## Courant limit of the Yee scheme in a four-node splitter model

**Problem.** A two-dimensional effective-index model of a silicon power splitter carries fields $E\equiv E_z$, $H_x$, $H_y$ in lossless, non-dispersive, non-magnetic media. Reduce its output arms to a periodic cell of $2\times2$ nodes: one core row and one cladding row along $x$, with assumed effective indices $n_1$ = 2.8 and $n_2$ = 1.5. The grid steps are $\Delta x$ = 25 nm and $\Delta y$ = 20 nm. Find the time steps that keep all solutions bounded, and compare with the general Courant limit.

### 1. Leapfrog update

Let $D_x,D_y$ be forward difference quotients, $m$ the time index and $n^2$ the diagonal matrix of squared indices. With $H$ midway between nodes,

$$H_x^{m+1/2}=H_x^{m-1/2}-\frac{\Delta t}{\mu_0}D_yE^m,\qquad H_y^{m+1/2}=H_y^{m-1/2}+\frac{\Delta t}{\mu_0}D_xE^m,$$

$$E^{m+1}=E^m+\frac{\Delta t}{\varepsilon_0}n^{-2}\left(D_y^TH_x^{m+1/2}-D_x^TH_y^{m+1/2}\right).$$

Eliminating $H$ gives

$$E^{m+1}-2E^m+E^{m-1}=-c^2\Delta t^2\,n^{-2}LE^m,\qquad L=D_x^TD_x+D_y^TD_y.$$

### 2. Stability of one mode

The matrix $n^{-2}L$ is similar to the positive semidefinite $n^{-1}Ln^{-1}$, so it has a complete set of modes with eigenvalues $\lambda\ge0$. Modes with $\lambda=0$ have vanishing differences, and the first-order update keeps their amplitudes constant. For the others, $E^m\propto g^m$ gives

$$g^2-(2-s)g+1=0,\qquad s=c^2\Delta t^2\lambda.$$

- For $0<s<4$ the roots are distinct and of unit modulus: the fields stay bounded.
- For $s=4$ the double root $-1$ admits the growing solution $m(-1)^m$.
- For $s=4r^2$ with $r>1$, one root is $g=-(r+\sqrt{r^2-1})^2$: growth is exponential.

Stability therefore holds if and only if

$$\Delta t<\Delta t_*=\frac{2}{c\sqrt{\lambda_{\max}}}.$$

### 3. The four modes

Fields even or odd along $x$ are eigenvectors of $D_x^TD_x$ with eigenvalue $a=0$ or $a=4/\Delta x^2$. With $b=2/\Delta y^2$, $u=n_1^{-2}$ and $v=n_2^{-2}$, each parity leaves the block

$$\begin{pmatrix}u(a+b)&-ub\\-vb&v(a+b)\end{pmatrix},$$

whose eigenvalues are

$$\lambda_\pm=\frac{(a+b)(u+v)}{2}\pm\sqrt{\frac{(a+b)^2(u-v)^2}{4}+b^2uv}.$$

Since $\lambda_+$ increases with $a$, the odd block supplies $\lambda_{\max}$. For a uniform index $n$ its mode is the checkerboard, $\lambda_{\max}=(a+2b)/n^2$, and

$$\Delta t_*=\frac{n}{c\sqrt{\Delta x^{-2}+\Delta y^{-2}}}.$$

### 4. General statement

On any periodic Yee grid $L=C^TC$, with $C$ the discrete curl. On a Fourier component, $C$ acts as $i\mathbf K\times$, where $K_j=(2/\Delta_j)\sin(k_j\Delta_j/2)$ and $\Delta_j$ is the step along axis $j$. Rayleigh's principle and Parseval's theorem give

$$\lambda_{\max}=\max_E\frac{\sum|CE|^2}{\sum n^2|E|^2}\le\frac{4}{n_{\min}^2}\sum_j\Delta_j^{-2}.$$

A sufficient condition for stability is thus

$$\boxed{\Delta t<\Delta t_C=\frac{n_{\min}}{c\sqrt{\Delta x^{-2}+\Delta y^{-2}+\Delta z^{-2}}}}$$

with the $\Delta z$ term absent in two dimensions. The uniform four-node cell attains this limit, so there the condition is also necessary.

### 5. Numbers and comparison

| Case | Limiting step (fs) |
|---|---|
| General bound $\Delta t_C$, or cell of cladding alone | 0.0781 |
| Core and cladding cell, $\Delta t_*$ | 0.0906 |
| Cell of core alone | 0.146 |

The model's threshold is 1.16 times $\Delta t_C$, so the general condition is not necessary in an inhomogeneous cell. At $r=\Delta t/\Delta t_*$ = 1.01, the unstable mode grows by a factor 1.33 per step, or 1.9 × 10¹² in 100 steps.

The plot below shows the three limiting steps against the core index $n_1$, with $n_2$ = 1.5, $\Delta x$ = 25 nm and $\Delta y$ = 20 nm held fixed. They coincide in the uniform cell, $n_1=n_2$. As $n_1$ rises, the limit for the core alone grows in proportion, while $\Delta t_*$ levels off not far above $\Delta t_C$, because the fastest mode concentrates in the cladding row.

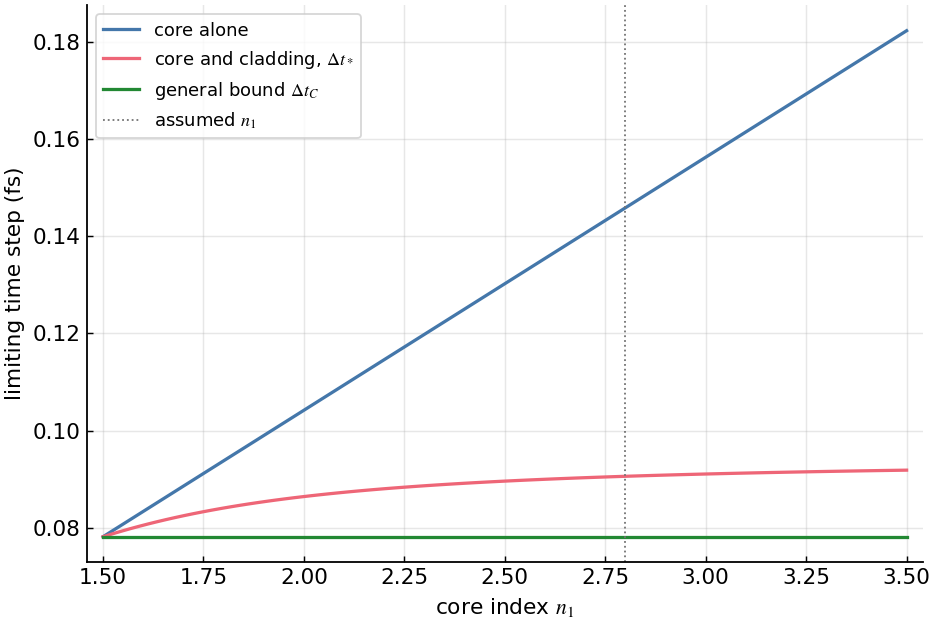

Finally, widen the cladding to $N$ rows, keeping an even number of columns. A checkerboard trial field confined to these rows gives

$$\lambda_{\max}\ge\frac{1}{n_2^2}\left[\frac{4}{\Delta x^2}+\frac{4-2/N}{\Delta y^2}\right].$$

For $N$ = 10, the ratio $\Delta t_*/\Delta t_C$ therefore lies between 1 and 1.016, and it tends to 1 as $N\to\infty$. A wide cladding, the region of lowest index, sets the splitter's time step.